# Van Hove scenario: $T_c$ and the reduced isotope exponent

## 1. Premises and conventions

**P1. Band.** A two-dimensional layer of area $A$ has one spin-degenerate band. Its energy $\xi_{\mathbf k}=\xi_{-\mathbf k}$ is measured from the chemical potential. In the shell $|\xi|\le\hbar\omega$ the density of states per spin and per unit area is

$$N(\xi)=N_0\ln\frac{D}{|\xi|},\qquad \hbar\omega<D. \tag{1}$$

The chemical potential is held at the singularity at all temperatures.

**P2. Interaction.** Pairs $(\mathbf k\uparrow,-\mathbf k\downarrow)$ scatter into one another with the constant matrix element $-V/A$, $V>0$, when both pairs lie in the shell. There is no other interaction. The gap $\Delta$ is therefore constant over the shell, and it is taken real.

**P3. Mean field.** The interaction is treated in BCS mean-field theory. $T_c$ is the temperature below which the gap equation has a solution $\Delta\neq0$.

**P4. Isotope dependence.** The cutoff is a vibrational frequency, $\omega\propto M^{-1/2}$, where $M$ is the ionic mass. $N_0$, $D$ and $V$ do not depend on $M$. The isotope exponent is defined by

$$\alpha=-\frac{d\ln T_c}{d\ln M}=\frac12\,\frac{d\ln T_c}{d\ln\omega}.$$

**P5. Low transition temperature.** $k_BT_c\ll\hbar\omega$. This premise enters the closed forms for $T_c$ and $\alpha$. The terms it removes are bounded in sections 6 and 8.

Abbreviations:

$$\lambda=N_0V,\qquad L=\ln\frac{D}{\hbar\omega}>0,\qquad X=\frac{\hbar\omega}{2k_BT},\qquad Y=\frac{D}{2k_BT}.$$

Thus $\ln(Y/X)=L$ at every temperature. Euler's constant is $\gamma$.

## 2. A saddle point gives the logarithm

Measure the wave vector $\boldsymbol\kappa$ from a saddle point of the band, and let the saddle lie at the chemical potential:

$$\xi=\frac{\hbar^2\kappa_x^2}{2m_x}-\frac{\hbar^2\kappa_y^2}{2m_y},\qquad m_x,m_y>0.$$

The contours of constant $\xi$ are hyperbolas. They open along $\kappa_x$ for $\xi>0$ and along $\kappa_y$ for $\xi<0$. The Fermi contour therefore changes its connectivity when the saddle energy passes through the chemical potential. This coincidence is called the Lifshitz point.

Factorise the energy as $\xi=uv$, with

$$u=\frac{\hbar\kappa_x}{\sqrt{2m_x}}+\frac{\hbar\kappa_y}{\sqrt{2m_y}},\qquad v=\frac{\hbar\kappa_x}{\sqrt{2m_x}}-\frac{\hbar\kappa_y}{\sqrt{2m_y}}.$$

The Jacobian gives $d^2\kappa=\sqrt{m_xm_y}\,du\,dv/\hbar^2$. Let the quadratic form hold in the patch $|u|,|v|\le\sqrt{D_p}$, with $D_p>\hbar\omega$. The patch contributes

$$N_p(\xi)=\frac{\sqrt{m_xm_y}}{4\pi^2\hbar^2}\iint du\,dv\,\delta(\xi-uv).$$

The $v$ integral gives $1/|u|$ if $|u|\ge|\xi|/\sqrt{D_p}$, and zero otherwise. The two signs of $u$ contribute equally, so the double integral is

$$2\int_{|\xi|/\sqrt{D_p}}^{\sqrt{D_p}}\frac{du}{u}=2\ln\frac{D_p}{|\xi|}.$$

This has the form (1), with

$$N_0=\frac{\sqrt{m_xm_y}}{2\pi^2\hbar^2} \tag{2}$$

for one saddle. If the states outside the patch add a constant $N_b$ in the shell, the sum is again (1), with $D=D_p\,e^{N_b/N_0}$. Hence $N_0$ is fixed by the curvatures at the saddle, and $D$ contains both the patch size and the background.

## 3. The equation for $T_c$

Define the gap by a sum over the shell:

$$\Delta=\frac VA\sum_{\mathbf k}\langle c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow}\rangle .$$

By P2 and P3, the mean-field Hamiltonian acts on the spinor $(c_{\mathbf k\uparrow},c^\dagger_{-\mathbf k\downarrow})$ through the matrix

$$h=\begin{pmatrix}\xi&-\Delta\\-\Delta&-\xi\end{pmatrix},\qquad h^2=E^2\,\mathbb 1,\qquad E=\sqrt{\xi^2+\Delta^2}.$$

The thermal averages of the spinor bilinears are the elements of the Fermi function $f(h)$. The eigenvalues of $h$ are $\pm E$, so

$$f(h)=\frac12\,\mathbb 1-\frac{h}{2E}\tanh\frac{E}{2k_BT}.$$

The off-diagonal element is

$$\langle c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow}\rangle=\frac{\Delta}{2E}\tanh\frac{E}{2k_BT}.$$

Insert this in the definition of $\Delta$, divide by $\Delta\ne0$, and replace $A^{-1}\sum_{\mathbf k}$ by $\int N(\xi)\,d\xi$. The integrand is even in $\xi$, which cancels the factor $1/2$:

$$\frac1\lambda=\int_0^{\hbar\omega}d\xi\,\ln\frac D\xi\;\frac{\tanh(E/2k_BT)}{E}. \tag{3}$$

The logarithm is positive throughout the shell because $\hbar\omega<D$. The function $\tanh z/z$ decreases for $z>0$, since its derivative is $(2z-\sinh2z)/(2z^2\cosh^2z)<0$. The right side of (3) therefore falls monotonically to zero as $|\Delta|$ grows. A solution $\Delta\neq0$ exists if and only if the value at $\Delta=0$ exceeds $1/\lambda$. That value is

$$G=\int_0^{\hbar\omega}\frac{d\xi}{\xi}\,\ln\frac D\xi\,\tanh\frac{\xi}{2k_BT}=\int_0^X\frac{dx}{x}\,\ln\frac Yx\,\tanh x, \tag{4}$$

where $x=\xi/2k_BT$. Three properties follow from the first form.

- $G$ decreases strictly with $T$, because the hyperbolic tangent does so at each $\xi>0$.
- $G\to\infty$ as $T\to0$, because $\int_0 d\xi\,\xi^{-1}\ln(D/\xi)$ diverges.
- $G\to0$ as $T\to\infty$, because $\tanh x\le x$ gives $G\le X(L+1)$.

For each $\lambda>0$ there is thus one transition temperature, the root of

$$G(T_c)=\frac1\lambda . \tag{5}$$

It rises with $\lambda$ and tends to zero as $\lambda\to0$. At fixed $D$ and $\omega$, P5 is therefore a condition of weak coupling.

## 4. Integration by parts

The factor multiplying $\tanh x$ in (4) is a derivative:

$$\frac1x\ln\frac Yx=-\frac12\frac{d}{dx}\ln^2\frac Yx .$$

Integrate by parts. The boundary term at the origin vanishes as $x\ln^2x$. At the upper limit $\ln(Y/X)=L$. Hence

$$2G=-L^2\tanh X+\int_0^X\ln^2\frac Yx\;\operatorname{sech}^2x\,dx .$$

The weight $\operatorname{sech}^2x$ is positive and has unit integral on $(0,\infty)$. It defines an average,

$$\langle g\rangle=\int_0^\infty g(x)\operatorname{sech}^2x\,dx .$$

Write $\tanh X=1-\int_X^\infty\operatorname{sech}^2x\,dx$ in the boundary term, and $\int_0^X=\int_0^\infty-\int_X^\infty$ in the integral. Collecting the two tails gives

$$2G=\Big\langle\ln^2\frac Yx\Big\rangle-L^2+R,\qquad R=\int_X^\infty\Big(L^2-\ln^2\frac Yx\Big)\operatorname{sech}^2x\,dx. \tag{6}$$

A mean square is the squared mean plus the variance. The constant $\ln Y$ does not affect the variance, so

$$\Big\langle\ln^2\frac Yx\Big\rangle=\big(\ln Y-\langle\ln x\rangle\big)^2+\sigma^2,\qquad \sigma^2=\langle\ln^2x\rangle-\langle\ln x\rangle^2. \tag{7}$$

Apart from $R$, the thermal factor enters through two pure numbers: the mean and the variance of $\ln x$.

## 5. The two constants

Both follow from the generating function $\Phi(s)=\langle x^s\rangle=\langle e^{s\ln x}\rangle$. Expanding its logarithm,

$$\ln\Phi(s)=s\,\langle\ln x\rangle+\tfrac12s^2\sigma^2+O(s^3).$$

For $x>0$, $\operatorname{sech}^2x=4\sum_{n\ge1}(-1)^{n-1}n\,e^{-2nx}$. For $s>1$ the termwise integrals form an absolutely convergent series, so

$$\Phi(s)=2^{1-s}\,\Gamma(1+s)\sum_{n\ge1}\frac{(-1)^{n-1}}{n^s}=2^{1-s}\,\Gamma(1+s)\,(1-2^{1-s})\,\zeta(s).$$

The integral defining $\Phi$ is analytic for $\operatorname{Re}s>-1$. So is the last expression, in which the zero of $1-2^{1-s}$ cancels the pole of $\zeta$ at $s=1$. By the identity theorem the equality extends to the neighbourhood of $s=0$.

Use Riemann's functional equation and Euler's reflection formula:

$$\zeta(s)=2^s\pi^{s-1}\sin\frac{\pi s}{2}\,\Gamma(1-s)\,\zeta(1-s),\qquad \Gamma(1+s)\Gamma(1-s)=\frac{\pi s}{\sin\pi s}.$$

With $\sin\pi s=2\sin(\pi s/2)\cos(\pi s/2)$ they give

$$\Phi(s)=\pi^s\,\frac{2^{1-s}-1}{\cos(\pi s/2)}\,\big[-s\,\zeta(1-s)\big]. \tag{8}$$

The Laurent series $\zeta(1+z)=1/z+\gamma-\gamma_1z+O(z^2)$ defines the Stieltjes constant $\gamma_1$ = −0.07282. The bracket in (8) is then $1-\gamma s-\gamma_1s^2+O(s^3)$. To second order in $s$, the logarithms of the four factors are

$$\begin{aligned}
\ln\pi^s&=s\ln\pi,\\
\ln(2^{1-s}-1)&=-2s\ln2-s^2\ln^22,\\
-\ln\cos(\pi s/2)&=\pi^2s^2/8,\\
\ln[-s\,\zeta(1-s)]&=-\gamma s-(\gamma_1+\gamma^2/2)\,s^2 .
\end{aligned}$$

Add them and compare coefficients:

$$\langle\ln x\rangle=-\ln\frac{4e^\gamma}{\pi},\qquad \sigma^2=\frac{\pi^2}{4}-2\ln^22-\gamma^2-2\gamma_1. \tag{9}$$

The mean that appears in (7) becomes

$$S\equiv\ln Y-\langle\ln x\rangle=\ln\frac{CD}{k_BT},\qquad C=\frac{2e^\gamma}{\pi}. \tag{10}$$

The values are $C$ = 1.134 and $\sigma^2$ = 1.319.

## 6. The transition temperature

From here on $X$, $Y$, $S$ and $R$ are taken at $T=T_c$. Equations (5), (6), (7) and (10) combine, with no term dropped, into

$$\frac2\lambda=S^2+\sigma^2-L^2+R. \tag{11}$$

**Bound on the remainder.** Integrate $R$ by parts, taking $\tanh x-1$ as the antiderivative of $\operatorname{sech}^2x$. The bracket in (6) vanishes at $x=X$, and $1-\tanh x$ decays exponentially, so both boundary terms are zero:

$$R=2\int_X^\infty\frac{dx}{x}\,\ln\frac Yx\,(1-\tanh x).$$

For $x\ge X$ three inequalities hold:

$$\frac1x\le\frac1X,\qquad 1-\tanh x\le2e^{-2x},\qquad \Big|\ln\frac Yx\Big|=\Big|L-\ln\frac xX\Big|\le L+\frac{x-X}{X}.$$

Therefore

$$|R|\le\frac4X\int_X^\infty\Big(L+\frac{x-X}{X}\Big)e^{-2x}dx=\Big(\frac{2L}{X}+\frac1{X^2}\Big)e^{-2X}. \tag{12}$$

Since $2X=\hbar\omega/k_BT_c$, the remainder is exponentially small under P5.

**Solution.** Drop $R$ in (11), and mark the resulting quantities with the index $0$. Under P5, $S=L+\ln(2CX)$ is positive, which selects the positive root:

$$S_0=\sqrt{\frac2\lambda+L^2-\sigma^2}.$$

Inverting (10) gives the closed form $T_0$ for the transition temperature:

$$\boxed{\,k_BT_0=C\,D\,\exp\!\left[-\sqrt{\frac{2}{N_0V}+\ln^2\frac{D}{\hbar\omega}-\sigma^2}\,\right]} \tag{13}$$

**Error.** By (11), $S_0^2-S^2=R$. By (10), $\ln(T_c/T_0)=S_0-S$. With $S>0$,

$$\Big|\ln\frac{T_c}{T_0}\Big|=\frac{|R|}{S_0+S}\le\frac{|R|}{S_0}, \tag{14}$$

and (12) bounds the right side.

## 7. The piecewise-linear hyperbolic tangent

Replace $\tanh x$ in (4) by $\min(x,1)$, and suppose $X>1$ at the resulting transition temperature. The integral splits at $x=1$:

$$G_{\rm lin}=\int_0^1\ln\frac Yx\,dx+\int_1^X\frac{dx}{x}\ln\frac Yx=(\ln Y+1)+\tfrac12\big(\ln^2Y-L^2\big).$$

Completing the square,

$$2G_{\rm lin}=(\ln Y+1)^2+1-L^2 .$$

This has the structure of (6) and (7). The weight $\operatorname{sech}^2x$ has become the uniform weight on $(0,1)$, for which $\Phi(s)=1/(1+s)$. The mean of $\ln x$ is then $-1$ and its variance is $1$. The remainder is zero because the weight vanishes beyond $X$.

Now $\ln Y+1=\ln(eD/2k_BT)$, and $G_{\rm lin}=1/\lambda$ gives

$$k_BT_{\rm lin}=\frac e2\,D\,e^{-S_{\rm lin}},\qquad S_{\rm lin}=\sqrt{\frac2\lambda+L^2-1}. \tag{15}$$

The replacement changes the prefactor from 1.134 to $e/2$ = 1.359, and the constant under the root from 1.32 to $1$. The ratio of the two temperatures is

$$\frac{T_{\rm lin}}{T_0}=\frac{e}{2C}\exp\!\Big[-\frac{\sigma^2-1}{S_0+S_{\rm lin}}\Big].$$

As $\lambda\to0$ the exponent vanishes and the ratio tends to $e/2C$ = 1.20. The error of the replacement thus persists at weak coupling.

## 8. The isotope exponent

**From the closed form.** By P4, the mass enters (13) through $L$ alone, with $dL/d\ln M=1/2$. Also $\ln T_0=\text{const}-S_0$ and $dS_0/dL=L/S_0$. The chain rule gives

$$\boxed{\,\alpha_0=\frac{L}{2S_0}=\frac{\ln(D/\hbar\omega)}{2\ln(CD/k_BT_0)}\,} \tag{16}$$

The denominator contains $S_0=L+\ln(C\hbar\omega/k_BT_0)$. Hence $\alpha_0<1/2$ is equivalent to $k_BT_0<C\hbar\omega$, which P5 guarantees. In terms of the coupling, the same condition reads $\lambda<2/\sigma^2$ = 1.52.

By (1), the result can also be written as

$$2\alpha_0=\frac{N(\hbar\omega)}{N(k_BT_0/C)}.$$

The exponent is reduced from $1/2$ by the ratio of the density of states at the cutoff to that at the thermal energy.

The same differentiation applied to (15) gives $\alpha_{\rm lin}=L/2S_{\rm lin}$. Since $\sigma^2>1$, this is smaller than $\alpha_0$.

**Without P5.** Differentiate (5) at fixed $\lambda$ and $D$. In the first form of (4), $\omega$ appears in the upper limit and $T$ in the hyperbolic tangent:

$$\frac{\partial G}{\partial\ln\omega}=L\tanh X,\qquad \frac{\partial G}{\partial\ln T}=-J,\qquad J=\int_0^X\ln\frac Yx\,\operatorname{sech}^2x\,dx .$$

The condition $dG=0$ gives $d\ln T_c/d\ln\omega=L\tanh X/J$. Integrate $J$ by parts; the boundary term at the origin vanishes as $x\ln x$:

$$J=L\tanh X+B,\qquad B=\int_0^X\frac{\tanh x}{x}\,dx>0 .$$

Therefore

$$\alpha=\frac12\,\frac{L\tanh X}{L\tanh X+B}. \tag{17}$$

Both terms in the denominator are positive. Under P1–P4, for every $\lambda>0$,

$$0<\alpha<\tfrac12 .$$

**Agreement of the two forms.** By (10), $S=\langle\ln(Y/x)\rangle$, so $S-J$ is the tail of the same integral beyond $X$. Use $\operatorname{sech}^2x\le4e^{-2x}$ and the bound on the logarithm from section 6:

$$|S-J|\le\Big(2L+\frac1X\Big)e^{-2X},\qquad 1-\tanh X\le2e^{-2X}.$$

Together with (14), these show that (17) reduces to (16) under P5, up to terms carrying the factor $e^{-\hbar\omega/k_BT_c}$.

The two forms of the exponent coincide at low $T_c$, where they lie well below the value $1/2$ of a flat density of states, and they separate as $k_BT_c$ approaches $\hbar\omega$: the full result (17) stays below $1/2$, while the closed form (16) crosses it at $C\hbar\omega$. The figure shows each against its transition temperature, which is varied through $\lambda$ at fixed $D$ = 200 meV and $\hbar\omega$ = 20 meV. These are the values assumed for the model layer of section 10, whose $T_c$ = 3.23 K lies far inside the range of agreement.

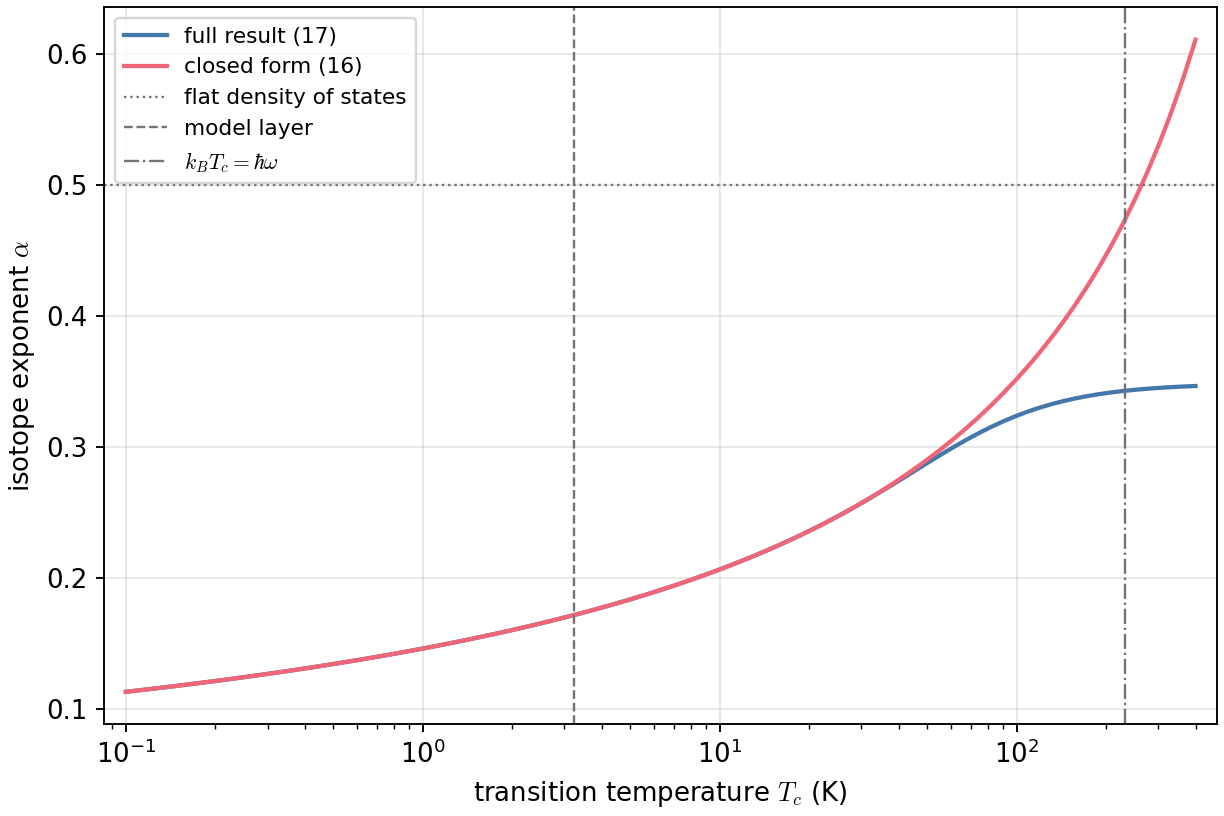

## 9. Limits and consequences

**Flat density of states.** Put $\ell=\ln(C\hbar\omega/k_BT_0)$, so that $S_0=L+\ell$. Let $\lambda_c=\lambda L=N(\hbar\omega)V$ be the coupling formed with the density of states at the cutoff. Equation (11) without $R$, multiplied by $\lambda/2$, becomes

$$1=\lambda_c\,\ell+\frac{\lambda_c}{2L}\,(\ell^2+\sigma^2). \tag{18}$$

Let $L\to\infty$ at fixed $\lambda_c$. Then $N(\xi)/N(\hbar\omega)=1+\ln(\hbar\omega/|\xi|)/L\to1$ at each $\xi\ne0$, and (18) gives $\ell\to1/\lambda_c$. The BCS results for a constant density of states follow:

$$k_BT_{\rm flat}=C\,\hbar\omega\,e^{-1/\lambda_c},\qquad \alpha_0=\frac{L}{2(L+\ell)}\to\frac12 . \tag{19}$$

At finite $L$ the last term of (18) is positive, so $\ell<1/\lambda_c$ and $T_0>T_{\rm flat}$. The states that the logarithm adds above the level $N(\hbar\omega)$ raise the transition temperature.

**Weak coupling.** Let $\lambda\to0$ at fixed $L$. Then $S_0=\sqrt{2/\lambda}+O(\sqrt\lambda)$, and asymptotically

$$k_BT_0\simeq C\,D\,e^{-\sqrt{2/\lambda}},\qquad \alpha_0\simeq L\sqrt{\lambda/8}.$$

The exponent varies as $\lambda^{-1/2}$, because $G$ grows as the square of $\ln(1/T)$. The cutoff drops out of the leading form of $T_0$, and the isotope exponent tends to zero.

**Trends.** Eliminating $S_0$ from (16) gives

$$\alpha_0=\frac12\Big[1+\frac{2/\lambda-\sigma^2}{L^2}\Big]^{-1/2}.$$

Take $\lambda<2/\sigma^2$. At fixed $D$ and $\omega$, a larger $\lambda$ raises both $T_0$ and $\alpha_0$. At fixed $\lambda$ and $D$, a larger $\omega$ lowers $L$, which raises $T_0$ and lowers $\alpha_0$. As $\hbar\omega\to D$, $\alpha_0\to0$: the density of states at the cutoff vanishes, so moving the cutoff has no first-order effect on $G$.

## 10. Numerical illustration: a layer strained to its Lifshitz point

The setting is Sr₂RuO₄ strained to its Lifshitz point. We represent it by a model layer that obeys P1–P4, in which the strain is assumed to have brought one saddle point to the chemical potential. The constant attraction and its vibrational cutoff are assumptions of the model. All results below are the model's, not the material's.

The assumed parameters, with $m_e$ the electron mass, are:

- saddle masses $m_x$ = 4 $m_e$ and $m_y$ = 6 $m_e$;
- energy scale $D$ = 200 meV, background included;
- cutoff $\hbar\omega$ = 20 meV;
- attraction $V$ = 15 meV nm².

Equation (2) gives $N_0$ = 3.26 eV⁻¹ nm⁻². Then $\lambda$ = 0.0489, $L$ = 2.303, $\lambda_c$ = 0.112 and $S_0$ = 6.702.

| Calculation | Transition temperature (K) | Isotope exponent |
|---|---|---|
| Numerical root of (5), with (17) | 3.232 | 0.1718 |
| Closed forms (13) and (16) | 3.232 | 0.1718 |
| Piecewise-linear form (15) | 3.783 | 0.1712 |
| Flat density of states $N(\hbar\omega)$, (19) | 0.0363 | 1/2 |

P5 is satisfied, since $\hbar\omega/k_BT_c$ = 71.8. Equations (12) and (14) bound $|\ln(T_c/T_0)|$ by 1.3 × 10⁻³³. The piecewise-linear form overestimates the transition temperature by 17 % and underestimates the exponent by 0.35 %. The logarithmic peak raises the transition temperature above $T_{\rm flat}$ by a factor of 89.

For an isotope substitution, assume that the mass in P4 is that of oxygen, and change it from $M$ = 16 amu to $M'$ = 18 amu. The cutoff falls to 18.9 meV, and $L$ rises by $\tfrac12\ln(M'/M)$ to 2.361. Equation (13) now gives 3.167 K, a drop of 65 mK, or 2.03 %. With a flat density of states the same substitution lowers the transition temperature by $1-\sqrt{M/M'}$ = 5.72 %.